# Appendix. Design rule for a critically damped flash-lamp discharge

## 1. Circuit, definitions and result

The supply of a flash-lamp annealer is modelled as a single mesh. A capacitor bank of capacitance $C$, charged to the voltage $V_0$, discharges through an inductance $L$ and two lamps in series. Both $L$ and $C$ are constant, and the bank, inductor, wiring and switch have no resistance. The switch closes at $t=0$, when the current is zero, and then conducts in both directions. The bank voltage is $V$, and the current $I$ is counted positive when it discharges the bank.

Each lamp conducts from $t=0$ on, and its voltage follows the current without delay according to a square-root law. With positive lamp constants $K_1$ and $K_2$, the two voltages are $K_1\,\mathrm{sgn}(I)\sqrt{|I|}$ and $K_2\,\mathrm{sgn}(I)\sqrt{|I|}$. The lamps carry the same current, so their voltages add:

$$V_{\rm lamps}=K\,\mathrm{sgn}(I)\sqrt{|I|},\qquad K=K_1+K_2 . \tag{1}$$

Two equal lamps of constant $K_0$ have $K=2K_0$, and a single lamp is the case $K=K_0$. The characteristic impedance, time constant, stored energy and damping parameter are defined by

$$Z_0=\sqrt{\frac LC},\qquad T=\sqrt{LC},\qquad E=\tfrac12CV_0^2,\qquad a=\frac{K}{\sqrt{V_0Z_0}} . \tag{2}$$

The ratio of lamp voltage to current, $K/\sqrt{|I|}$, varies during the pulse, so critical damping cannot be defined by the double root of a characteristic equation. We call the discharge *critically damped* if the current, positive until then, and the bank voltage reach zero together at a finite time. The whole of $E$ then enters the lamps in one pulse of finite length.

Both derivations below show that $IZ_0/V_0$, as a function of $t/T$, is fixed by $a$ alone, and that

$$C^3=\frac{2Ea^4T^2}{K^4}. \tag{3}$$

Both give for critical damping $a=a_c$, with $a_c$ = 0.837, or 0.8 to one figure. Route A solves Kirchhoff's equation in time. Route B eliminates time and follows the stored energy as a function of the bank voltage; it also proves that $a_c$ is the smallest damping at which the current does not reverse.

## 2. Route A: Kirchhoff's equation in time

### Reduction to one parameter

Charge conservation and the loop rule give

$$C\frac{dV}{dt}=-I,\qquad L\frac{dI}{dt}+K\,\mathrm{sgn}(I)\sqrt{|I|}=V . \tag{4}$$

Introduce $\tau=t/T$, $u=V/V_0$ and $i=IZ_0/V_0$. Since $CZ_0=T$, the first equation becomes $du/d\tau=-i$. Since $L/Z_0=T$, the inductive voltage is $V_0\,di/d\tau$. The lamp voltage has the magnitude $K\sqrt{V_0/Z_0}\,\sqrt{|i|}=aV_0\sqrt{|i|}$. With $\varphi(i)=\mathrm{sgn}(i)\sqrt{|i|}$, division by $V_0$ leaves

$$\frac{du}{d\tau}=-i,\qquad \frac{di}{d\tau}=u-a\,\varphi(i),\qquad u(0)=1,\quad i(0)=0 . \tag{5}$$

No circuit quantity other than $a$ appears. To conclude that $a$ fixes the waveform, we need Eq. (5) to have one solution and no more. Multiplying its two equations by $u$ and $i$ and adding them gives

$$\frac{d}{d\tau}\,\frac{u^2+i^2}{2}=-a|i|^{3/2} . \tag{6}$$

Solutions are therefore bounded. The right sides of Eq. (5) are continuous, so by Peano's theorem a solution exists, and being bounded it extends to all $\tau>0$.

The slope of $\varphi$ is infinite at $i=0$, so uniqueness needs its own argument. For two solutions $(u_1,i_1)$ and $(u_2,i_2)$ with the same $a$,

$$\frac{d}{d\tau}\,\frac{(u_1-u_2)^2+(i_1-i_2)^2}{2}=-a\,(i_1-i_2)\,[\varphi(i_1)-\varphi(i_2)]\le0 ,$$

because $\varphi$ is an increasing function. The sum of squares starts at zero and cannot grow, so the solutions coincide. Circuits with equal $a$ thus have the same reduced waveform, including any reversed part of it.

### The capacitance from the damping parameter

The fourth power of the definition of $a$ is $a^4=K^4/(V_0^2Z_0^2)$. From Eq. (2), $V_0^2=2E/C$ and $Z_0=T/C$. Hence

$$a^4=K^4\,\frac{C}{2E}\,\frac{C^2}{T^2}=\frac{K^4C^3}{2ET^2},$$

which is Eq. (3). It holds for any $a$, and the value that gives critical damping remains to be found.

### How a pulse can end

The current starts with $di/d\tau=1$. While it is positive, differentiation of Eq. (5) gives

$$\frac{d^2i}{d\tau^2}=-i-\frac{a}{2\sqrt i}\,\frac{di}{d\tau}.$$

Every stationary point is thus a maximum, and the first pulse has at most one peak. If the current returns to zero at a finite time, its slope there equals $u$, which therefore cannot be positive. For $u<0$ the current passes through zero and reverses. For $u=0$ the circuit has no energy left and, by Eq. (6), stays at rest. This second case is the critical one, and we denote its end time by $\tau_c$. We construct the critical pulse from one series at each end.

### Series from the start

At first $i\simeq\tau$, so the lamp term grows as $\sqrt\tau$ and the expansion variable is $r=\sqrt\tau$. Write

$$\sqrt i=\sum_{n\ge0}b_nr^{n+1},\qquad i=\sum_{n\ge0}d_nr^{n+2},\qquad u=1-\sum_{n\ge0}\frac{2d_n}{n+4}\,r^{n+4}, \tag{7}$$

with $b_0=d_0=1$. The series for $u$ is the integral of the first of Eqs. (5). In the second, $di/d\tau=\sum_n\tfrac12(n+2)d_nr^n$. Comparing powers of $r$ there, and requiring the square of the first series to equal the second, gives for $n\ge1$

$$d_n=-\frac{2}{n+2}\left(a\,b_{n-1}+\frac{2d_{n-4}}{n}\right),\qquad b_n=\frac12\left(d_n-\sum_{k=1}^{n-1}b_kb_{n-k}\right). \tag{8}$$

Coefficients with negative index and empty sums are zero. The first terms are

$$i=\tau-\frac{2a}{3}\tau^{3/2}+\frac{a^2}{6}\tau^2-\frac{a^3}{90}\tau^{5/2}-\left(\frac16+\frac{a^4}{810}\right)\tau^3+\dots$$

### Series from the end

Let $s=\tau_c-\tau$ be the time that remains, and put $i=a^2J(s)$ and $u=a^2U(s)$. The parameter $a$ cancels from Eq. (5):

$$\frac{dU}{ds}=J,\qquad \frac{dJ}{ds}=\sqrt J-U,\qquad U(0)=J(0)=0 . \tag{9}$$

Between the end of the pulse and its peak, $J$ increases with $s$, so $U\le sJ$ and $U/\sqrt J\to0$ as $s\to0$. The second equation then tends to $dJ/ds=\sqrt J$, whose solution with $J>0$ for $s>0$ is $J=s^2/4$. Starting from this term, the equations close on the series

$$\sqrt J=\sum_{n\ge0}g_ns^{2n+1},\qquad J=\sum_{n\ge0}j_ns^{2n+2},\qquad U=\sum_{n\ge0}\frac{j_n}{2n+3}\,s^{2n+3}, \tag{10}$$

with $g_0=1/2$ and $j_0=1/4$. For $n\ge1$, squaring the first series gives $j_n=g_n+S_n$, where $S_n=\sum_{k=1}^{n-1}g_kg_{n-k}$. The terms in $s^{2n+1}$ of Eq. (9) give $(2n+2)j_n=g_n-j_{n-1}/(2n+1)$. Eliminating $j_n$,

$$g_n=-\frac{1}{2n+1}\left[\frac{j_{n-1}}{2n+1}+(2n+2)S_n\right], \tag{11}$$

so that $\sqrt J=s/2-s^3/36+\dots$

### Joining the two series

Equation (5) does not contain $\tau$ explicitly. The two pieces therefore form one solution if current and voltage both agree at a joining point $r=r_m$, $s=s_m$:

$$i(r_m;a)=a^2J(s_m),\qquad u(r_m;a)=a^2U(s_m). \tag{12}$$

We choose $s_m=3$ and keep both series through $n=10$, which gives $J(s_m)$ = 0.5873 and $U(s_m)$ = 1.162. Equations (12) are then two polynomial equations for $a$ and $r_m$. Their numerical solution is $a_c$ = 0.8371 and $r_m^2$ = 0.765, and the pulse lasts $\tau_c=r_m^2+s_m$ = 3.77.

The peak lies where $dJ/ds=0$. It occurs at $\tau$ = 1.28 and has the height $i_p$ = 0.480. The electrical power in the lamps, $KI^{3/2}$, is at half its maximum where $i=2^{-2/3}i_p$. This happens at $\tau$ = 0.468 and $\tau$ = 2.27, so the full width of the power pulse at half maximum is $\Delta\tau$ = 1.80.

The current and the bank voltage reach zero together at $\tau_c$ = 3.77, both with vanishing slope, and the power pulse is narrower than the current pulse. The figure shows $i$, $u$ and the lamp power relative to its maximum, $(i/i_p)^{3/2}$, against $\tau$ at the critical damping $a_c$ = 0.837. Each curve follows the series (7) up to $\tau=r_m^2$ = 0.765 and continues smoothly from there with the series (10).

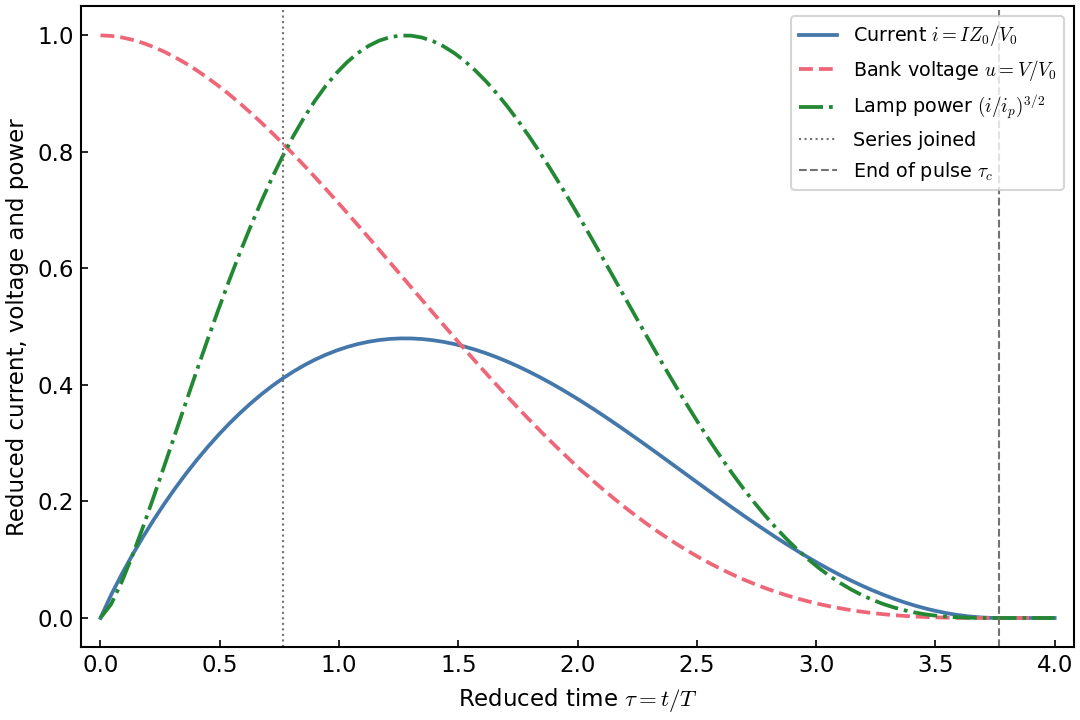

Equation (6) supplies a check that was not used in the joining. A pulse that empties the circuit must satisfy $2a_c\int_0^{\tau_c}i^{3/2}d\tau=1$. Integration of the two truncated series gives 1.000.

## 3. Route B: energy balance in the voltage–current plane

### One family of curves for all circuits

While $I>0$ the bank voltage falls monotonically and can replace time as the independent variable. The energy held by the bank and inductor is $W=\tfrac12CV^2+\tfrac12LI^2$. When the voltage changes by $dV$, the charge $-C\,dV$ passes through the lamps and gives up the energy $K\sqrt I$ per unit charge. Conservation of energy requires $dW=CK\sqrt I\,dV$, or

$$LI\frac{dI}{dV}+CV=CK\sqrt I . \tag{13}$$

We choose units $V_*$ and $I_*$ that belong to the hardware and do not involve the charging voltage. Let the two stored energies be equal at these values, $LI_*^2=CV_*^2$, and let the lamps drop $V_*$ at the current $I_*$, so that $V_*=K\sqrt{I_*}$. These conditions give

$$V_*=\frac{K^2}{Z_0},\qquad I_*=\frac{K^2}{Z_0^2}.$$

With $X=V/V_*$ and $Y=I/I_*$, Eq. (13) becomes

$$Y\frac{dY}{dX}=\sqrt Y-X . \tag{14}$$

This equation has no parameter. A particular discharge is selected by its starting point, which is $Y=0$ and

$$X=X_0=\frac{V_0Z_0}{K^2}=\frac1{a^2}. \tag{15}$$

To see that one curve leaves each starting point, put $w=\sqrt Y$ and introduce a parameter $\sigma$ along the curve. Equation (14) is then equivalent to

$$\frac{dX}{d\sigma}=2w^3,\qquad \frac{dw}{d\sigma}=w-X . \tag{16}$$

The right sides are polynomials, and the origin is their sole rest point. By the Picard–Lindelöf theorem, one curve passes through every other point and no two curves cross. The parameter $\sigma$ increases with $X$, that is, backward in time.

Time is recovered from $dt=-C\,dV/I$. Since $CV_*/I_*=CZ_0=T$,

$$\frac tT=\int_X^{X_0}\frac{dX'}{Y(X')},\qquad \frac{IZ_0}{V_0}=\frac{Y}{X_0}. \tag{17}$$

Near the start $Y^2\simeq2X_0(X_0-X)$, so the integral converges there. Equations (17) give the pulse in parametric form, and its shape is fixed by $X_0$, hence by $a$.

### The capacitance from the stored energy

The energy needed to start on the curve labelled $X_0$ is

$$E=\tfrac12CV_*^2X_0^2=\frac{CK^4}{2Z_0^2}X_0^2=\frac{K^4C^3}{2T^2}X_0^2 . \tag{18}$$

Solving for $C^3$ and inserting $X_0^2=a^{-4}$ gives Eq. (3) again.

### The critical curve

A critical discharge must end at the origin. To separate the ways of arriving there, use the ratio of bank voltage to lamp voltage, $p=X/w$. Equations (16) become

$$\frac{dp}{d\sigma}=2Y-p(1-p),\qquad \frac{dY}{d\sigma}=2Y(1-p). \tag{19}$$

At $p=Y=0$ the linearised system has the eigenvalues $-1$ and $2$, so this point is a saddle. The eigenvalue $-1$ belongs to the line $Y=0$, and the eigenvalue $2$ to the direction $Y=3p/2$. By the stable-manifold theorem for a hyperbolic rest point of a smooth system, one curve with $Y>0$, and no other, tends to the saddle as $\sigma\to-\infty$. We call it the critical curve. Substituting a power series into $(2Y-p+p^2)\,dY/dp=2Y(1-p)$ gives

$$Y=\frac32p-\frac9{10}p^2+\frac9{175}p^3+\dots \tag{20}$$

Equation (16) implies $d(w^3)/dX=\tfrac32(1-p)$. On the critical curve, therefore, $w^3\simeq3X/2$ near the origin. Then $Y\propto X^{2/3}$, and the integral in Eq. (17) converges at $X=0$: current and voltage vanish together at a finite time.

The same relation gives $w^3\le3X/2$ along the whole curve, because $p\ge0$. Integrating Eq. (14) from the origin,

$$X^2+Y^2=2\int_0^Xw\,dX'\le\left(\frac{3X}{2}\right)^{4/3}. \tag{21}$$

This inequality cannot hold beyond $X=9/4$. The critical curve must therefore return to $Y=0$ at some $X_c\le9/4$. The discharge that starts there is critically damped, and $a_c=X_c^{-1/2}\ge2/3$.

### The curves on either side

For $X_0>X_c$, that is $a<a_c$, the discharge lies above the critical curve and has the smaller $p$ at each positive $X$. If it ended at the origin it would tend to the saddle, which no second curve does. It therefore crosses $X=0$ with current still flowing. For $X<0$, Eq. (16) makes $w$ fall at the rate $w+|X|$ as $\sigma$ decreases, so the current reaches zero in a finite time. The bank is then negatively charged and drives a reverse current.

For $X_0<X_c$, that is $a>a_c$, the discharge is confined below the critical curve. It cannot return to $w=0$ at positive $X$, where Eq. (16) makes $w$ grow with time, so it tends to the origin. As $Y\to0$, the first of Eqs. (19) tends to $dp/d(-\sigma)=p(1-p)$, and $p$ must approach 0 or 1. The first limit belongs to the critical curve. Hence $p\to1$ and $Y\simeq X^2$. The integral in Eq. (17) now diverges as $1/X$, which gives $X\simeq T/t$ and the tail

$$I\simeq I_*\frac{T^2}{t^2}=\frac{K^2C^2}{t^2}\qquad(t\to\infty). \tag{22}$$

Smaller damping than $a_c$ thus reverses the current, and larger damping leaves a tail that does not end at any finite time. The critical value is unique and is the smallest $a$ without reversal.

### Locating the end of the critical curve

The ratio $p$ runs from zero to infinity along the critical curve. To obtain a finite interval, use

$$\xi=\frac{X}{X+w}=\frac{p}{1+p},\qquad \rho=(X+w)^2=Y(1+p)^2 .$$

Equations (16) give $d\xi/d\sigma=D$, with $D=2(1-\xi)^4\rho-\xi(1-2\xi)$, and

$$\frac{d\rho}{d\xi}=\frac{2\rho\,[\,2(1-\xi)^3\rho+1-2\xi\,]}{D}. \tag{23}$$

The denominator stays positive for $\xi>0$. For $\xi\ge1/2$ this follows from its form. For $\xi<1/2$, where $p<1$, it has the sign of $2Y-p(1-p)$. That quantity starts positive by Eq. (20), and at a zero its derivative with respect to $\sigma$ would be $4Y(1-p)>0$, so it cannot fall to zero.

At $\xi=1$ the current vanishes, so $\rho(1)=X_c^2$. The peak of the current lies at $w=X$, which is $\xi=1/2$. Finally $dX/Y=2w\,d\sigma$. The three characteristic numbers of the pulse are therefore

$$a_c=\rho(1)^{-1/4},\qquad i_p=\frac{\rho(1/2)}{4X_c},\qquad \tau_c=\int_0^1\frac{2(1-\xi)\sqrt\rho}{D}\,d\xi . \tag{24}$$

We use Eq. (20) up to $\xi=1/10$. From there we integrate Eq. (23) by the fourth-order Runge–Kutta method in steps of $1/20$, and evaluate the rest of the integral by Simpson's rule on the same points. The result is $X_c$ = 1.427. The two routes agree on each of the following numbers to better than one part in a thousand.

| Quantity | Route A | Route B |
|---|---|---|
| Critical damping $a_c$ | 0.8371 | 0.8371 |
| Peak current $i_p$, in units of $V_0/Z_0$ | 0.480 | 0.480 |
| Duration $\tau_c$, in units of $T$ | 3.765 | 3.765 |

## 4. Two lamps on one bank

For two equal lamps, $K=2K_0$, and the critical design is

$$C^3=\frac{a_c^4}{8}\,\frac{ET^2}{K_0^4},\qquad L=\frac{T^2}{C},\qquad V_0=\sqrt{\frac{2E}{C}}, \tag{25}$$

where $E$ is the energy of the whole bank and $a_c^4/8$ = 0.0614. A required width $\Delta t$ of the power pulse sets $T=\Delta t/\Delta\tau$.

Compare this with one lamp on its own bank, receiving $E/2$ with the same $T$. Equation (3) gives $C^3=a_c^4ET^2/K_0^4$ for that circuit, eight times the value in Eq. (25). The shared bank therefore has half the capacitance, twice the inductance and twice the charging voltage. Its impedance $Z_0$ is also doubled, so $V_0/Z_0$ and the current in each lamp are unchanged.

As an example, take model lamps with an assumed drop of 800 V at an assumed reference current of 1000 A, so that $K_0$ = 25.3 V A$^{-1/2}$. Let the pair receive 10 kJ in a power pulse of width 1 ms. Then $T$ = 0.556 ms, and the current ends after 2.09 ms. The model gives the following designs.

| Quantity | Two lamps in series | One lamp, half the energy |
|---|---|---|
| $C$ (mF) | 0.774 | 1.55 |
| $L$ (mH) | 0.399 | 0.200 |
| $V_0$ (kV) | 5.08 | 2.54 |
| $Z_0$ (Ω) | 0.719 | 0.359 |
| Peak current (kA) | 3.40 | 3.40 |

Unequal lamps enter Eq. (3) through the sum $K_1+K_2$. Their powers are $K_1|I|^{3/2}$ and $K_2|I|^{3/2}$ at each instant, so they share the energy in the ratio $K_1:K_2$ and have the same pulse shape.

At fixed $E$, $T$ and $K$, the capacitance scales as $a^{4/3}$. A design with the rounded value $a$ = 0.8 has 0.941 times the critical capacitance and lies on the reversing side of the threshold.

Once $L$, $C$ and $K$ are fixed, Eq. (18) singles out one critical energy, $E_c=K^4C^3/(2a_c^4T^2)$. At any other charge,

$$a=a_c\left(\frac{E_c}{E}\right)^{1/4}. \tag{26}$$

Charging the bank above $E_c$ makes the current reverse, and charging it below $E_c$ produces the tail of Eq. (22).

## 5. What each route assumes

**Shared premises.** Both routes take one mesh with constant $L$ and $C$, zero initial current and no loss outside the lamps. Both take the square-root law, with constant coefficients, to hold from the closing of the switch down to zero current. They need the same current in both lamps to combine them into Eq. (1). The pulse they describe is that of the current and the electrical power, and $E$ is the electrical energy stored in the bank. Under these premises Eq. (3) follows without further approximation for every $a$; truncation enters in the numerical values of the critical pulse.

**Route A** uses the loop rule at each instant and the lamp law for both signs of the current. Its uniqueness proof rests on the lamp voltage being an increasing function of the current. In return it establishes the one-parameter scaling for the entire discharge, reversals included. For $a_c$ it assumes that the critical pulse has the expansions (7) and (10), and that both converge as far as the joining point. The truncation is checked by the energy integral and by the agreement with Route B. This route constructs a critical pulse, but does not show that the critical value is unique or that it separates reversing from non-reversing discharges.

**Route B** uses conservation of energy and the premise that a positive current starts to flow, so that the bank voltage can serve as the independent variable. It therefore describes the discharge up to the first zero of the current. The conduction of negative current enters at one point, the conclusion that a negatively charged bank drives a reversal. The existence and uniqueness of $a_c$, the bound $a_c\ge2/3$ and the behaviour on either side follow from the non-crossing of curves and the stable-manifold theorem, without numerical input. The value of $a_c$ rests on the truncated series (20) and the finite step used for Eq. (23), neither of which enters Route A.